# How hard can a clamped wafer be heated?

A SiC wafer under an ion beam is held by an electrostatic clamp and cooled by gas behind it. More gas carries more heat, but it also pushes the wafer off. This guide finds the resulting limit on absorbed beam power per area, then changes one condition at a time. At each **Stop**, write down a sign and a rough size before reading on.

## The model

In order from the electrode to the wafer, the stack is a flat electrode, an insulating sapphire plate of thickness $d$ and relative permittivity $K$, a gas gap $g$, and the wafer. The premises are:

- The wafer's back face is a conductor, and $V$ is the voltage between it and the electrode.
- The fields are uniform. The gas has relative permittivity 1, no discharge crosses the gap, and the sapphire carries no free charge.
- The wafer stands vertically, so its weight has no component along its normal. Its front face is in vacuum and feels no electrostatic force.
- Spacers fix the gap. Their area and the heat they conduct are set to zero.
- Heat leaves the wafer through the gas alone, in steady state. The rise $\Delta T$ is the wafer temperature minus that of the sapphire face.
- The heat transfer coefficient is $h=Cp$, with $p$ the gas pressure and $C$ a constant. The last change below relaxes this linear law.

## Deriving the limit

Let $E_g$ and $E_d$ be the field magnitudes in gas and sapphire. Without free charge at their interface, the normal displacement is continuous, so $E_g=KE_d$. The voltage is $V=E_g g+E_d d$. Hence

$$E_g=\frac{V}{s},\qquad s=g+\frac{d}{K}.$$

The length $s$ is the electrical gap: the sapphire counts as a gas layer of thickness $d/K$.

The wafer's back face carries a charge per area of magnitude $\varepsilon_0E_g$. The field acting on this charge is the mean of the fields on its two sides, $E_g/2$. The attraction per area is therefore

$$p_e=\frac{\varepsilon_0}{2}\left(\frac{V}{g+d/K}\right)^2 .$$

The spacers must press on the wafer with a positive force, which requires $p<p_e$. The steady absorbed flux is $q=h\,\Delta T=Cp\,\Delta T$, so

$$q<q_{\max}=C\,\Delta T\,\frac{\varepsilon_0}{2}\left(\frac{V}{g+d/K}\right)^2 .$$

For a uniformly heated wafer of area $A$, the absorbed power is below $Aq_{\max}$.

## The starting point

The clamp has $V=$ 1500 V, $d=$ 150 µm and $g=$ 3 µm. The sapphire's $c$ axis is normal to the plate, so $K=$ 11.614, the compiled static value parallel to $c$ (Stokey 2021). The permitted rise is 50 K. The gas is a model gas with an assumed $C=$ 1 W/(m² K Pa), so the fluxes below belong to the model.

| Quantity | Value |
|---|---|
| Sapphire's share of the electrical gap, $d/K$ | 12.9 µm |
| Electrical gap, $s$ | 15.9 µm |
| Pressure limit, $p_e$ | 39.3 kPa |
| Flux limit, $q_{\max}$ | 197 W/cm² |

Keep one fact in mind: $d/K$ is larger than $g$.

In each change below, everything not named keeps its starting value, and the gas pressure may be reset to just below the new limit.

## Change 1: the beam charges the wafer

The electrode is held at +1500 V relative to earth. The wafer starts at earth potential, and the beam's positive charge then raises it by an assumed 100 V.

**Stop.** Does the flux limit rise or fall? Is its fractional change equal to that of the voltage?

**Reasoning.** The clamp responds to the potential difference between wafer and electrode. The wafer has moved towards the electrode's potential, so $V$ falls. The limit contains $V^2$, so for a small change the fractional loss is about twice that of the voltage.

**Calculation.** With $u=U/V$, where $U$ is the wafer's rise in potential,

$$\frac{q_{\max}'}{q_{\max}}=(1-u)^2=1-2u+u^2 .$$

The factor is 0.871, a loss of 12.9 percent.

**Stop.** What if the electrode were at −1500 V instead?

The same positive wafer charge would now increase the potential difference. The factor becomes $(1+u)^2=$ 1.14, a gain. The sign of the wafer's potential alone does not settle the answer; the electrode's polarity is needed too.

There is also a consequence for a fixed gas supply. Suppose the pressure had been set to 90 percent of the starting limit and left there. With the positive electrode, charging brings the limit below that pressure, and the wafer is no longer clamped. Until the limit crosses the set pressure, the heat transfer coefficient $Cp$ does not change, so the wafer temperature gives no warning in this model.

## Change 2: the gas gap doubles

The gap grows from 3 µm to 6 µm.

**Stop.** Inverse-square laws invite the answer "one quarter". Is it right here?

**Reasoning.** The field weakens, so the limit falls. But the voltage is shared with the sapphire, and $s$ does not double. Because $g$ is less than half of $s$, adding another $g$ multiplies $s$ by less than $3/2$. The limit must therefore keep more than $4/9$ of its starting value.

**Calculation.**

$$\frac{q_{\max}'}{q_{\max}}=\left(\frac{g+d/K}{2g+d/K}\right)^2 .$$

This is 0.708, so the flux limit falls to 139 W/cm².

**Stop.** Which voltage would restore the starting limit with the doubled gap?

The field $V/s$ must return to its old value, so the voltage must grow in proportion to $s$:

$$V'=V\,\frac{2g+d/K}{g+d/K}.$$

The result is 1780 V. The square in the pressure law does not enter, because equal pressures mean equal fields.

## Change 3: the sapphire doubles in thickness

Return to the original gap and double $d$.

**Stop.** Is the loss larger or smaller than for the doubled gap?

**Reasoning.** The sapphire supplies more than half of $s$. Doubling it multiplies $s$ by more than $3/2$ but less than 2. The remaining fraction of the limit lies between $1/4$ and $4/9$, so the loss is larger than in Change 2.

**Calculation.**

$$\frac{q_{\max}'}{q_{\max}}=\left(\frac{g+d/K}{g+2d/K}\right)^2 ,$$

which is 0.305. The flux limit becomes 59.9 W/cm².

**Stop.** Keep the original thickness, but replace the sapphire by a model insulator with half its permittivity. What happens?

The thickness and permittivity enter through $d/K$. Halving $K$ doubles this ratio, just as doubling $d$ did, so the factor is again 0.305.

## Change 4: the permitted rise doubles

**Stop.** Does a hotter wafer allow a higher gas pressure, a higher flux, or both?

**Reasoning.** The temperature rise is absent from the force balance, so the pressure limit stays where it was. At a given pressure, the heat flow is proportional to $\Delta T$, so the flux limit doubles.

**Calculation.** The pressure limit remains 39.3 kPa, and the flux limit becomes 393 W/cm². Here $C$ is held constant as the wafer warms.

## Change 5: molecules collide inside the gap

The law $h=Cp$ describes molecules that cross the gap without meeting one another. Now let collisions add a conduction resistance $g/\kappa$ in series, with $\kappa$ the gas's thermal conductivity, independent of pressure:

$$\frac1h=\frac1{Cp}+\frac g\kappa .$$

Take an assumed $\kappa=$ 0.15 W/(m K).

**Stop.** Does the earlier flux limit still hold?

**Reasoning.** A positive resistance has been added, so $h<Cp$ at every pressure. The old limit remains a valid upper bound, but the flux can no longer approach it. Since $h$ still rises with $p$, the new limit is found by letting $p$ approach $p_e$:

$$q_c=\frac{\Delta T}{1/(Cp_e)+g/\kappa}.$$

**Calculation.** At the starting settings, $q_c=$ 110 W/cm², which is 0.560 of the linear-law limit.

**Stop.** Under the linear law, doubling the voltage multiplies the flux limit by 4. What does it do now?

**Reasoning.** The term $1/(Cp_e)$ falls to a quarter, while $g/\kappa$ stays put. The total resistance falls by less than a factor of 4, so the gain is smaller.

**Calculation.** The factor is 1.72. However large the voltage, this model keeps the flux below $\kappa\,\Delta T/g=$ 250 W/cm².

The voltage $V$ is varied here on logarithmic axes, with $g=$ 3 µm, $d=$ 150 µm, $\Delta T=$ 50 K and the same $K$, $C$ and $\kappa$ as before. At low voltage the two flux limits nearly coincide. At high voltage the linear-law limit keeps rising as $V^2$, while the limit with collisions levels off towards $\kappa\,\Delta T/g$.

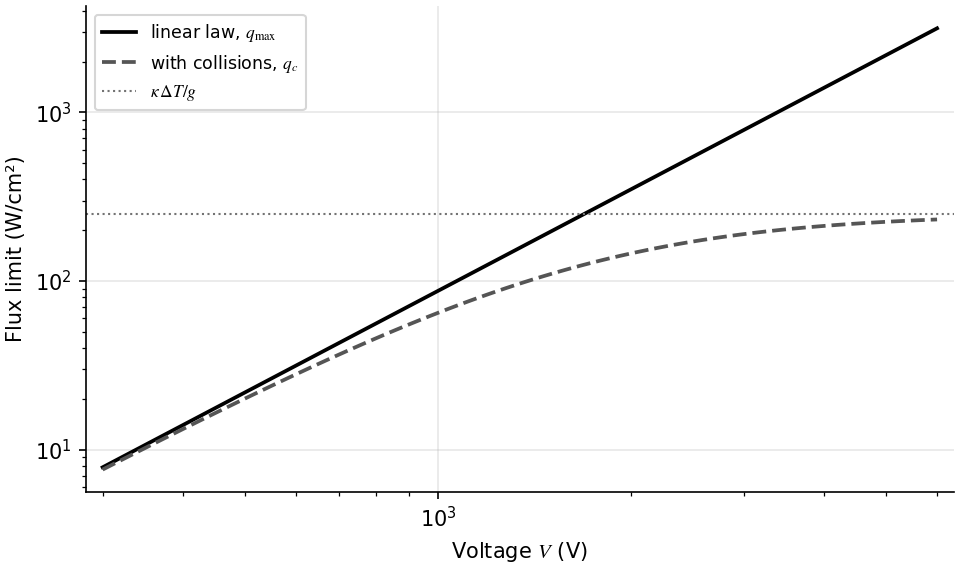

**Stop.** Now restore the voltage and double the gap. Is the fractional loss larger or smaller than the linear law predicted?

**Reasoning.** The first resistance grows by the inverse of the factor in Change 2, which is less than 2. The conduction resistance doubles. Their sum therefore grows by more than the first resistance alone, and the fractional loss is larger.

**Calculation.** The remaining fraction is 0.598, compared with 0.708 under the linear law.

## A rule for small changes

Return to the linear law and take the logarithm of $q_{\max}$. Its derivatives give the percentage response to a one-percent increase in each quantity, to first order:

| Quantity increased | Response formula | Value here |
|---|---|---|
| Voltage $V$ | $2$ | 2 |
| Gap $g$ | $-2g/s$ | −0.377 |
| Thickness $d$ | $-2(d/K)/s$ | −1.62 |
| Permittivity $K$ | $+2(d/K)/s$ | 1.62 |
| Permitted rise $\Delta T$ | $1$ | 1 |

**Last stop.** Increase $V$, $g$ and $d$ together by one percent. What is the net response?

The first three entries add to zero, because $g+d/K=s$. The cancellation also holds for large changes: multiplying $V$, $g$ and $d$ by the same factor leaves $V/s$ unchanged, and with it the clamping pressure and the linear-law flux limit.